# Gel limit and yields of vinyl chloride–methacrylate resists

## Statement

**Conventions.** $G_s$ and $G_x$ are the scissions and crosslinks per absorbed energy (mol/J), $D$ is the dose (J/kg) and $M$ a molar mass (kg/mol). One crosslink joins two chain units.

**Premises.** The chains are linear and long enough to be treated as continuous lines. Scissions and crosslinks fall independently and at random along the chain mass, with constant yields $G_s,G_x>0$. Finite molecules contain no closed loops. The initial weight-average molar mass $M_{w0}$ is finite.

**Gel limit.** A gel forms at some dose if and only if $G_s<4G_x$, whatever the initial distribution. For monodisperse chains of molar mass $M_0$ the gel dose $D_g$ satisfies

$$g(x)=\frac{x-1+e^{-x}}{x}=\frac{G_s}{4G_x},\qquad x=G_sD_gM_0 .$$

**Inversion.** Let $M_n$ be the number-average molar mass at a dose $D_1<D_g$. Define

$$y=\left(\frac{M_0}{M_n}-1\right)\frac{D_g}{D_1},\qquad P(x)=\frac{x^2}{x-1+e^{-x}} .$$

Then $x$ is the unique positive root of $h(x)=x-P(x)/4=y$, and

$$G_s=\frac{x}{D_gM_0},\qquad G_x=\frac{P(x)}{4D_gM_0},\qquad \Delta\equiv4G_x-G_s=\frac{P(x)-x}{D_gM_0}.$$

## Data and inferred parameters

Two model copolymers, A and B, differ in the mass fraction $w$ of methacrylate units. Their chains are taken as monodisperse. The readings are made for this exercise and rounded as data are; 1 kGy = 1 kJ/kg.

| Quantity | A | B |
|---|---|---|
| $w$ | 0.10 | 0.30 |
| $M_0$ (kg/mol) | 200 | 200 |
| $D_1$ (kGy) | 40 | 100 |
| $M_n$ at $D_1$ (kg/mol) | 152 | 66.7 |
| $D_g$ (kGy) | 60 | 131 |

Each $M_0$, $M_n$ and $D_g$ has an independent relative standard error of 2 %. The doses $D_1$ and fractions $w$ are treated as error-free.

The inversion gives the following values, with one standard error:

| Quantity | A | B |
|---|---|---|
| $y$ | 0.474 | 2.62 |
| $x$ | 1.19 | 3.93 |
| $G_s$ (µmol/J) | 0.0992 ± 0.0047 | 0.1499 ± 0.0040 |
| $G_x$ (µmol/J) | 0.0597 ± 0.0013 | 0.0499 ± 0.0010 |
| $\Delta$ (µmol/J) | 0.1396 ± 0.0048 | 0.0499 ± 0.0018 |

Assume further that both yields are linear in $w$. Then $\Delta$ is linear too, and it vanishes at

$$w_*=\frac{w_B\Delta_A-w_A\Delta_B}{\Delta_A-\Delta_B},$$

which is 0.411 ± 0.009. In this model, copolymers with $w\ge w_*$ form no gel at any dose.

Both gel boundaries rise with dose and level off towards the same $w_*$, although the longer chains gel at lower doses. The boundaries are calculated from the linear yields for monodisperse chains with $M_0$ = 200 and 400 kg/mol, and a gel exists below each curve. The points mark the gel doses of A and B, from which the yields were inferred.

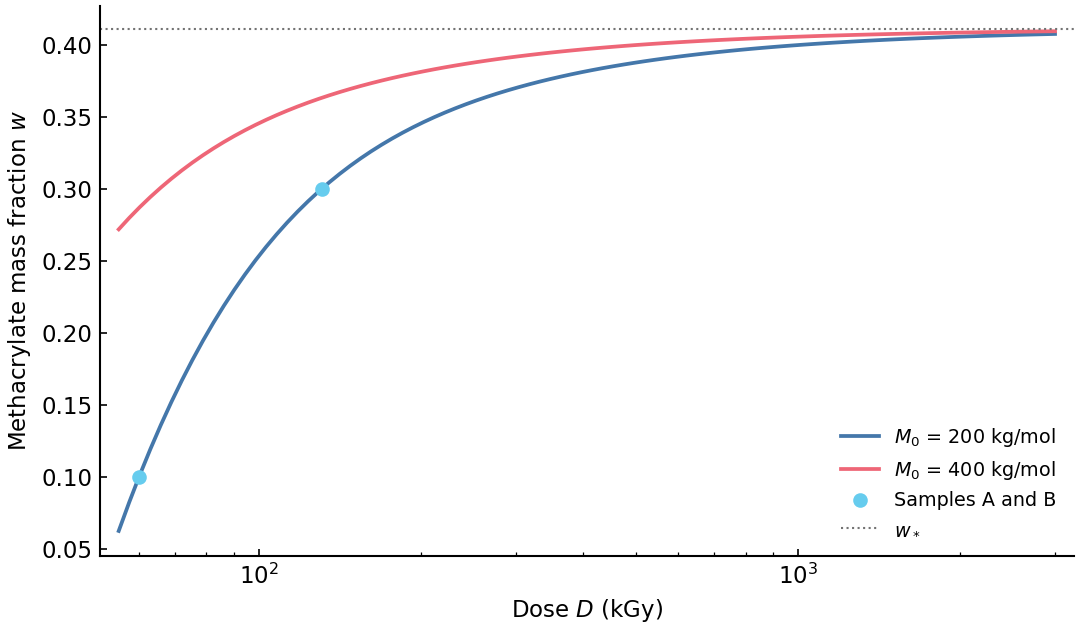

## Proof of the gel limit

Because scissions and crosslinks are placed independently, the final structure is the same as if all scissions came first. The scission density per mass is $s=G_sD$. Two points on one chain separated by mass $t$ remain connected with probability $e^{-st}$. For two random points on a chain of mass $M$, the density of $t$ is $2(M-t)/M^2$. The mean mass of the fragment holding a random point is therefore

$$\frac{2}{M}\int_0^M(M-t)e^{-st}\,dt=\frac{2}{s}\,g(sM).$$

Crosslinked units have density $2G_xD$ per mass. Following a crosslink leads to a random mass point, and the fragment there carries on average

$$b(D)=2G_xD\,\frac{2}{G_sD}\,\langle g(G_sDM)\rangle=\frac{4G_x}{G_s}\,\langle g(G_sDM)\rangle$$

further crosslinked units, where $\langle\ \rangle$ is the mass-weighted average over the initial chains. By the branching-process theorem an infinite molecule exists if and only if $b>1$.

Now write

$$g(x)=1-\int_0^1e^{-xv}\,dv .$$

This rises strictly from 0 at $x=0$ towards 1 as $x\to\infty$. Hence $b$ rises continuously from 0 towards $4G_x/G_s$ without reaching it. It crosses 1 if and only if $G_s<4G_x$, and then at one dose. For monodisperse chains, $b=1$ is the stated equation. Since $1-e^{-xv}\le xv$ gives $g(x)\le x/2$, it also follows that $b\le2G_xDM_{w0}$, so $D_g\ge1/(2G_xM_{w0})$.

## Proof of the inversion

For monodisperse chains the gel equation fixes $x$ from $G_s/G_x$ alone. Thus $D_gM_0=x/G_s$ is the same for every chain length of one copolymer, and gel doses at further chain lengths cannot separate the two yields. The number average supplies the second equation.

Below the gel dose, each scission adds one molecule and each crosslink removes one:

$$\frac1{M_n}=\frac1{M_0}+(G_s-G_x)D_1 .$$

Multiplication by $M_0D_g/D_1$ and rearrangement give $y=(G_s-G_x)D_gM_0$. The gel equation gives $G_xD_gM_0=x/(4g)=P/4$, so $y=x-P/4=h(x)$.

To show that the root is unique, differentiate:

$$P'(x)=1-\frac{e^{-x}\,(2\cosh x-2-x^2)}{(x-1+e^{-x})^2}.$$

The power series of $\cosh x$ makes the bracket in the numerator positive for $x>0$, so $P'<1$. Also $P=x/g$ gives $P'=(g-xg')/g^2$. This is positive because $g(0)=0$ and $g''=-\int_0^1v^2e^{-xv}\,dv<0$. Hence

$$\tfrac34<h'(x)=1-\tfrac14P'(x)<1 .$$

As $x\to0$, $P\to2$ and $h\to-\tfrac12$. Every $y>-\tfrac12$ therefore has one positive root, and an error in $y$ is multiplied by a factor between 1 and $\tfrac43$ on passing to $x$.

## Propagation of errors

The three inferred quantities have the form $Q=F(x)/(D_gM_0)$, with $F=x$ for $G_s$, $F=P/4$ for $G_x$ and $F=P-x$ for $\Delta$. Let $u=M_0D_g/(M_nD_1)$. To first order,

$$dy=y\,\frac{dD_g}{D_g}+u\left(\frac{dM_0}{M_0}-\frac{dM_n}{M_n}\right).$$

With $\kappa=F'(x)/h'(x)$, substitution of $dx=dy/h'$ gives

$$D_gM_0\,dQ=(\kappa y-F)\frac{dD_g}{D_g}+(\kappa u-F)\frac{dM_0}{M_0}-\kappa u\,\frac{dM_n}{M_n}.$$

For independent errors of common relative size $\varepsilon$,

$$\sigma_Q=\frac{\varepsilon}{D_gM_0}\sqrt{(\kappa y-F)^2+(\kappa u-F)^2+(\kappa u)^2}.$$

Applying this directly to $\Delta$ includes the correlation between the errors of $G_s$ and $G_x$. The coefficient $\kappa$ for $\Delta$ is $-(1-P')$ times that for $G_s$. Since $0<P'<1$, an error in $M_n$ shifts $\Delta$ by less than it shifts $G_s$, and in the opposite direction.

Finally, differentiating $w_*$ with respect to $\Delta_A$ and $\Delta_B$ gives, for independent samples,

$$\sigma_{w_*}=\frac{w_B-w_A}{(\Delta_A-\Delta_B)^2}\sqrt{\Delta_B^2\sigma_{\Delta_A}^2+\Delta_A^2\sigma_{\Delta_B}^2}.$$